\section*{Energy gain in one pass through electron cyclotron resonance}

\subsection*{1. Premises and conventions}

SI units are used. The electron has charge $-e$ and mass $m$, with $e>0$. The static magnetic field points along $+z$, and its strength $B(z)$ sets the electron cyclotron frequency $\omega_{ce}=eB/m$. The premises are as follows.

\begin{enumerate}
\item Over the region $|z|\le L$ the cyclotron frequency is linear in $z$:
\begin{equation}
\omega_{ce}(z)=\omega(1+\alpha z),\qquad \alpha\ne0,\quad |\alpha|L<1 .
\end{equation}
Here $\omega>0$ is the angular frequency of the electric field. Resonance lies at $z=0$, and $\omega_{ce}>0$ throughout the region.
\item The axial velocity $v_z\neq0$ is constant during the pass. The transverse part of the static field and the mirror force are left out.
\item The electric field is transverse and uniform over the region. It has zero curl, so Faraday's law gives it no oscillating magnetic field.
\item The resonant, right-hand component is kept. It has constant magnitude $E_R$:
\begin{equation}
E_x=E_R\cos\omega t,\qquad E_y=E_R\sin\omega t .
\end{equation}
\item The motion is nonrelativistic, and $E_R$ is prescribed.
\item The pass is free of collisions, except in Sections 7 and 8, where a drag is added.
\item Electrons enter with uniformly distributed gyrophase, independent of their speed.
\end{enumerate}

The amplitude convention fixes the numerical factor of the result. A linearly polarised field $E_0\cos\omega t$ along $x$ has the complex form
\begin{equation}
E_x+iE_y=\frac{E_0}{2}\left(e^{i\omega t}+e^{-i\omega t}\right).
\end{equation}
Its right-hand component therefore has $E_R=E_0/2$. The quantity $E_R$ is the length of the rotating vector, not a root-mean-square value of one Cartesian component.

\subsection*{2. Equation of motion in the rotating frame}

The transverse components of Newton's law with the Lorentz force are
\begin{align}
\dot v_x&=-\frac{e}{m}E_x-\omega_{ce}v_y,\\
\dot v_y&=-\frac{e}{m}E_y+\omega_{ce}v_x .
\end{align}
Define $u=v_x+iv_y$. Adding $i$ times the second equation to the first, and using $-v_y+iv_x=iu$, gives
\begin{equation}
\dot u=i\omega_{ce}u-a\,e^{i\omega t},\qquad a=\frac{eE_R}{m}.
\end{equation}
Without the electric field, $u$ turns as $e^{+i\omega_{ce}t}$ at constant $B$. This is the sense of rotation of the field kept in premise 4.

Go to the frame that rotates with the field by writing $u=q\,e^{i\omega t}$. Then
\begin{equation}
\dot q=i(\omega_{ce}-\omega)q-a .
\end{equation}
Choose $t=0$ at the crossing of $z=0$, so that $z=v_zt$. The frequency mismatch along the orbit is
\begin{equation}
\omega_{ce}-\omega=\omega\alpha v_zt=bt,\qquad b=\omega\alpha v_z .
\end{equation}
The constant $b$ has the unit of inverse time squared. Its sign depends on the direction of travel and on the sign of the gradient. The equation to solve is
\begin{equation}
\dot q=ibt\,q-a .
\end{equation}

\subsection*{3. Solution as an integral over phase}

Remove the homogeneous rotation with $q=g\,e^{ibt^2/2}$. The derivative of the exponential cancels the term $ibtq$, which leaves
\begin{equation}
\dot g=-a\,e^{-ibt^2/2}.
\end{equation}
Let the electron enter at $t=-T$ and leave at $t=T$, where $T=L/|v_z|$. Integration gives
\begin{equation}
g(T)=g_0-aI_T,\qquad I_T=\int_{-T}^{T}e^{-ibt^2/2}\,dt ,
\end{equation}
with $g_0=g(-T)$. Both factors removed from $u$ have modulus one, so
\begin{equation}
|g|=|q|=|u|=\sqrt{v_x^2+v_y^2}.
\end{equation}
The transverse kinetic energy is thus $m|g|^2/2$ at every instant.

The phase $bt^2/2$ is stationary at $t=0$, the instant of resonance. Away from that instant the integrand turns ever faster, and its contributions cancel.

\subsection*{4. The stationary-phase integral}

For $\eta>0$ the Gaussian integral is
\begin{equation}
\int_{-\infty}^{\infty}e^{-(\eta+ib/2)t^2}dt
=\sqrt{\frac{\pi}{\eta+ib/2}},
\end{equation}
with the root of positive real part. Let $\eta\to0^+$:
\begin{equation}
I_\infty=\int_{-\infty}^{\infty}e^{-ibt^2/2}dt
=\sqrt{\frac{2\pi}{|b|}}\;e^{-i\pi\,\mathrm{sgn}(b)/4}.
\end{equation}
Since the phase is purely quadratic, the stationary-phase formula has no remainder on the infinite interval. The modulus defines an effective resonance time,
\begin{equation}
t_r=|I_\infty|=\sqrt{\frac{2\pi}{\omega|\alpha||v_z|}} .
\end{equation}

The finite region is controlled by a bound on the tails. Integration by parts gives
\begin{equation}
\int_T^\infty e^{-ibt^2/2}dt
=\frac{e^{-ibT^2/2}}{ibT}-\int_T^\infty\frac{e^{-ibt^2/2}}{ibt^2}\,dt .
\end{equation}
Each term on the right has modulus at most $1/(|b|T)$. The two tails together are therefore at most $4/(|b|T)$. With $|b|=2\pi/t_r^2$ this becomes
\begin{equation}
\left|\frac{|I_T|}{|I_\infty|}-1\right|\le\frac{2t_r}{\pi T}
=\frac{2\Delta z}{\pi L},\qquad \Delta z=|v_z|t_r .
\end{equation}
The infinite-interval result is thus the limit of the finite one for $L\gg\Delta z$.

\subsection*{5. Phase average, gain and width}

The change of transverse energy for one electron is
\begin{equation}
\Delta\mathcal E=\frac m2\left(|g_0-aI_T|^2-|g_0|^2\right)
=\frac m2a^2|I_T|^2-ma\,\mathrm{Re}(g_0^*I_T).
\end{equation}
The phase of $g_0$ is the entry gyrophase plus a constant fixed by $T$, $\omega$ and $b$. For a uniform gyrophase the last term averages to zero. Replacing $I_T$ by $I_\infty$ gives the mean gain
\begin{equation}
W=\frac m2\left(\frac{eE_R}{m}\right)^2\frac{2\pi}{\omega|\alpha||v_z|},
\end{equation}
that is,
\begin{equation}
\boxed{W=\frac{\pi e^2E_R^2}{m\omega|\alpha||v_z|}} .
\end{equation}
It does not depend on the initial transverse energy.

In terms of the resonance time, $W=(eE_Rt_r)^2/(2m)$. This is the energy that an electron gains from rest under a constant force $eE_R$ during $t_r$. The distance travelled in that time is the effective width of the resonance zone:
\begin{equation}
\boxed{\Delta z=\sqrt{\frac{2\pi|v_z|}{\omega|\alpha|}}} .
\end{equation}
At the edges $z=\pm\Delta z/2$ the phase slip relative to the centre is $|b|t_r^2/8=\pi/4$.

Individual electrons depart from the mean. Let $W_0=m|g_0|^2/2$ be the initial transverse energy, and let $\varphi$ be the angle between $g_0$ and $-aI_\infty$. Then
\begin{equation}
\Delta\mathcal E=W+2\sqrt{WW_0}\,\cos\varphi .
\end{equation}
The gain lies between $W-2\sqrt{WW_0}$ and $W+2\sqrt{WW_0}$. Some phases lose energy when $W<4W_0$. The root-mean-square departure from $W$ is $\sqrt{2WW_0}$, since $\cos^2\varphi$ averages to $1/2$.

The integrand is even in $t$, so half of $I_\infty$ has accumulated at the instant of resonance. The phase-averaged gain at $z=0$ is then $W/4$, and the remaining $3W/4$ is acquired after the crossing. The amplitude adds linearly, while the energy is its square.

\subsection*{6. Absorbed power per unit area}

Let $n$ be the electron density and $f(v_z)$ the normalised distribution of axial velocity, including both directions. Let $f$ contain only velocities for which the premises hold and $\Delta z\ll L$. Electrons with velocities in $dv_z$ cross unit area at the rate $n|v_z|f\,dv_z$, and each crossing absorbs $W(v_z)$ on average. Hence
\begin{equation}
S=n\int f(v_z)\,|v_z|\,W(v_z)\,dv_z .
\end{equation}
The product $|v_z|W$ is constant and leaves the integral, and $\int f\,dv_z=1$. The result is
\begin{equation}
\boxed{S=\frac{\pi n e^2E_R^2}{m\omega|\alpha|}} .
\end{equation}
A faster electron gains less in each pass, while faster electrons of the same density cross more often. The two factors cancel, so $S$ depends neither on $v_z$ nor on the shape of $f$.

The gradient can be written through the magnetic field. From $\omega_{ce}=eB/m$ follows $\omega|\alpha|=(e/m)|dB/dz|$, and therefore
\begin{equation}
S=\frac{\pi neE_R^2}{|dB/dz|} .
\end{equation}
At fixed density, field amplitude and magnetic gradient, the absorbed flux contains neither the mass nor the frequency.

\subsection*{7. Comparison with collisional absorption}

Now take electrons without axial motion and let collisions damp their mean transverse velocity at a constant rate $\nu>0$. At fixed $z$ the mismatch is $\delta=\omega\alpha z$, and the rotating-frame equation is
\begin{equation}
\dot q=(i\delta-\nu)q-a .
\end{equation}
The homogeneous solution decays as $e^{-\nu t}$. The steady solution is
\begin{equation}
q=-\frac{a}{\nu-i\delta},\qquad
\mathrm{Re}\,q=-\frac{a\nu}{\nu^2+\delta^2}.
\end{equation}
The field does work on one electron at the rate $-e\,\mathbf E\cdot\mathbf v$. With $\mathbf E\cdot\mathbf v=\mathrm{Re}(E_Re^{-i\omega t}u)=E_R\,\mathrm{Re}\,q$, the power density is
\begin{equation}
p(z)=\frac{ne^2E_R^2}{m}\,\frac{\nu}{\nu^2+\omega^2\alpha^2z^2}.
\end{equation}
This is a Lorentzian in $z$ with half-width $\nu/(\omega|\alpha|)$ at half its maximum. For uniform $n$, integration over the region gives
\begin{equation}
S_\nu(L)=\int_{-L}^{L}p\,dz
=\frac{2ne^2E_R^2}{m\omega|\alpha|}\arctan\frac{\omega|\alpha|L}{\nu}.
\end{equation}
As $\nu\to0^+$ at fixed $L$, the arctangent tends to $\pi/2$, and
\begin{equation}
\lim_{\nu\to0^+}S_\nu(L)=\frac{\pi ne^2E_R^2}{m\omega|\alpha|}=S .
\end{equation}
The peak of $p$ grows as $1/\nu$ and its width shrinks as $\nu$, so the area under it stays finite. The collisional and the single-pass calculation give the same flux.

\subsection*{8. Why the two results agree}

Combine streaming and drag: keep $v_z$ constant and damp the mean transverse velocity at the rate $\nu>0$. On the line continued to infinity,
\begin{equation}
\dot q=(ibt-\nu)q-a .
\end{equation}
The mean velocity vanishes at entry because the gyrophases are uniform. The solution is a sum over earlier times $t-\tau$:
\begin{equation}
q(t)=-a\int_0^\infty e^{-\nu\tau+ib(t\tau-\tau^2/2)}\,d\tau ,
\end{equation}
since $\int_{t-\tau}^{t}bt'\,dt'=b(t\tau-\tau^2/2)$. The work per pass is $-eE_R\int\mathrm{Re}\,q\,dt$. Define the time integral with the weight $e^{-\eta t^2}$ and let $\eta\to0^+$ at the end. The work is then $(e^2E_R^2/m)\lim J_\eta$. The double integral converges absolutely, so $t$ may be integrated first:
\begin{equation}
\int_{-\infty}^{\infty}e^{-\eta t^2+ibt\tau}dt
=\sqrt{\frac{\pi}{\eta}}\;e^{-b^2\tau^2/(4\eta)} .
\end{equation}
Substitute $\tau=2\sqrt\eta\,x/|b|$ in the remaining integral:
\begin{equation}
J_\eta=\frac{2\sqrt\pi}{|b|}\int_0^\infty
e^{-x^2-2\nu\sqrt\eta\,x/|b|}\cos\!\left(\frac{2\eta x^2}{|b|}\right)dx .
\end{equation}
The integrand is bounded by $e^{-x^2}$ and tends to it as $\eta\to0^+$. By dominated convergence,
\begin{equation}
\lim_{\eta\to0^+}J_\eta=\frac{2\sqrt\pi}{|b|}\,\frac{\sqrt\pi}{2}=\frac{\pi}{|b|}.
\end{equation}
The work per pass is therefore $\pi e^2E_R^2/(m|b|)=W$ for every $\nu>0$. Drag and streaming alter where the work is done, while the linear mismatch fixes its integral.

\subsection*{9. Illustration: a permanent-magnet distributed source in O$_2$}

Consider a model resonance zone of such a source, driven at 2.45 GHz with $\alpha=$ 100 m$^{-1}$. Resonance requires $B=m\omega/e=$ 87.5 mT, and the gradient is 8.75 T/m. The assumed model parameters are $E_R=$ 10 V/cm, an electron density of 10¹⁷ m$^{-3}$ and a linear region of half-length $L=$ 8 mm. Two assumed axial kinetic energies, 2 eV and 8 eV, are compared.

\begin{center}
\begin{tabular}{lcc}
\hline
Axial energy (eV) & 2 & 8\\
$|v_z|$ (m/s) & 8.39 × 10⁵ & 1.68 × 10⁶\\
$\Delta z$ (mm) & 1.85 & 2.62\\
$W$ (eV) & 0.428 & 0.214\\
$|I_T|^2/|I_\infty|^2$ & 1.15 & 0.952\\
$S=n|v_z|W$ (W/cm$^2$) & 0.575 & 0.575\\
\hline
\end{tabular}
\end{center}

The fourfold axial energy doubles the speed and halves the gain, and the flux is unchanged. The values of $W$ and $S$ are those of the infinite interval. The fifth row gives the factor by which the finite region changes the gain.

Electrons with axial energies of 2 eV and 8 eV are compared in the figure by their phase-averaged transverse energy gain between entry at $z=-L$ and position $z$, for $E_R=$ 10 V/cm, $\alpha=$ 100 m$^{-1}$ and $L=$ 8 mm. Most of the gain comes after the resonance at $z=0$. Each curve then overshoots its infinite-interval value $W$ and oscillates about it, with the slower electron rising over a shorter distance to the larger gain.

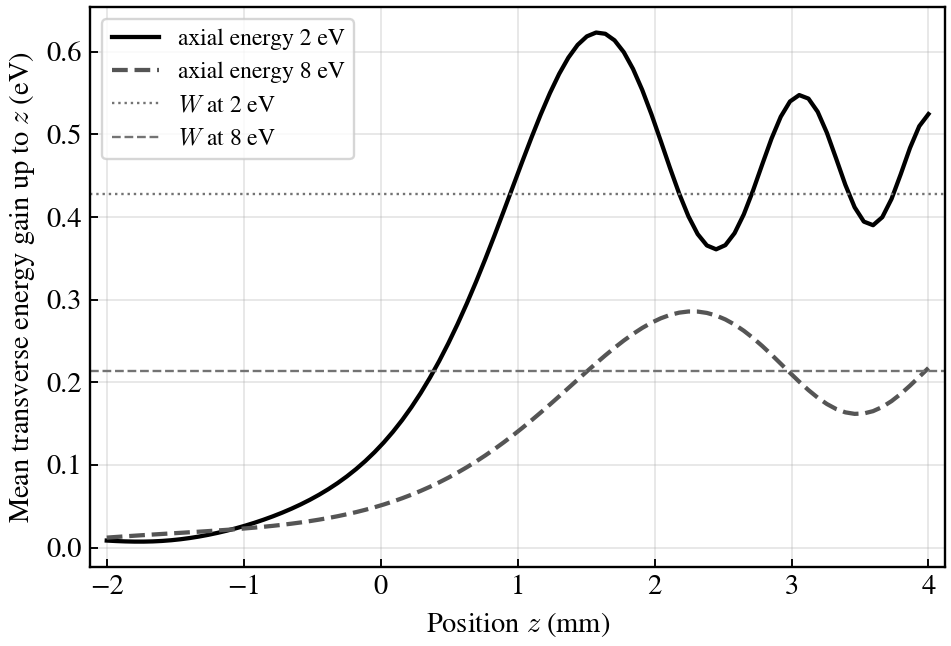

For the slower electron, let the assumed initial transverse energy be 2 eV. For the infinite interval, the gain in one pass then lies between −1.42 eV and 2.28 eV, depending on gyrophase, with the mean $W$ of the table. Electrons at the unfavourable phases lose energy.

The gas is O$_2$ at 0.1 Pa and 300 K. The ideal-gas law gives a molecular density of 2.41 × 10¹⁹ m$^{-3}$. With an assumed rate coefficient of 10⁻¹³ m$^3$/s for electron momentum loss, $\nu=$ 2.41 × 10⁶ s$^{-1}$. For the slower electron $\nu t_r=$ 0.00533, so the drag rate times the resonance time is less than one hundredth.

The Lorentzian of Section 7 has a half-width of 1.57 $\mu$m, smaller than the transit width $\Delta z$. Its integral over $|z|\le L$ nevertheless falls short of $S$ by a fraction of only 1.25 × 10⁻⁴. In the infinite-interval limit the absorbed flux of this model is 0.575 W/cm$^2$ per resonance surface, for either axial energy.